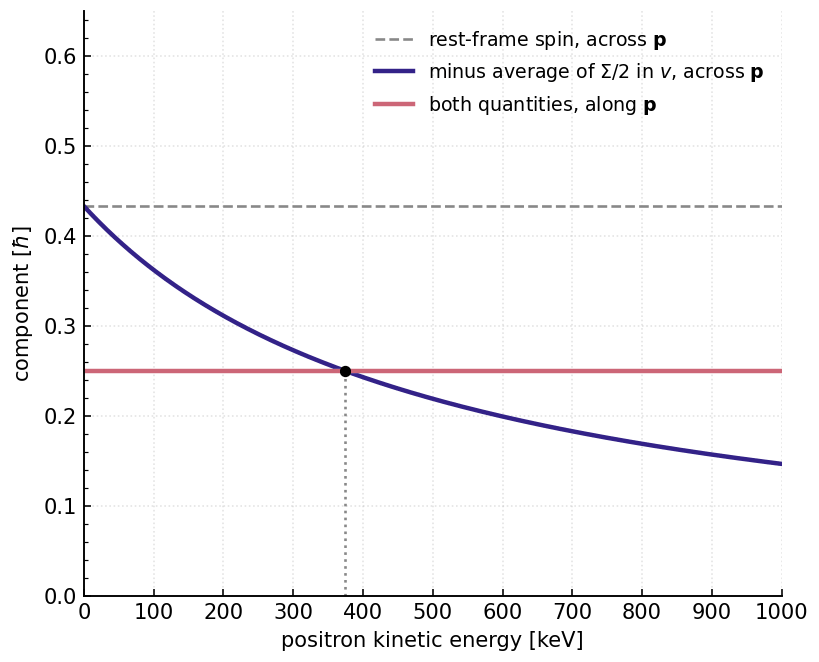

How fast is the positron at the black dot? Two heights are enough.

The curves come from the Dirac equation for a free positron of momentum $\mathbf p$, its rest-frame spin tilted 60° from $\mathbf p$. The spinor $v$ is the negative-energy wave whose removal from the filled sea leaves this positron, and $\Sigma/2$ is the spin matrix acting on it. The upper and lower halves of $v$ carry opposite spin components across $\mathbf p$. As the upper half grows with speed, they cancel more, and the blue curve falls as rest energy over total energy, $1/\gamma$. The rest-frame spin itself loses nothing.

At the dot, blue stands at $0.250\pm0.002$ and the dashed line at $0.433\pm0.003$. So

$$\frac1\gamma=\frac{0.250}{0.433}=0.577\pm0.009,$$

$$\frac{\text{speed}}{c}=\sqrt{1-0.577^2}=0.82\pm0.01.$$

No mass has entered yet. To get it, follow the dotted line down and read the kinetic energy, which equals $(\gamma-1)$ times the rest energy. Divide your reading by $\gamma-1=0.73\pm0.03$. With the energy read to 5 keV, the quotient should match the positron's rest energy, 511 keV, to about 5%.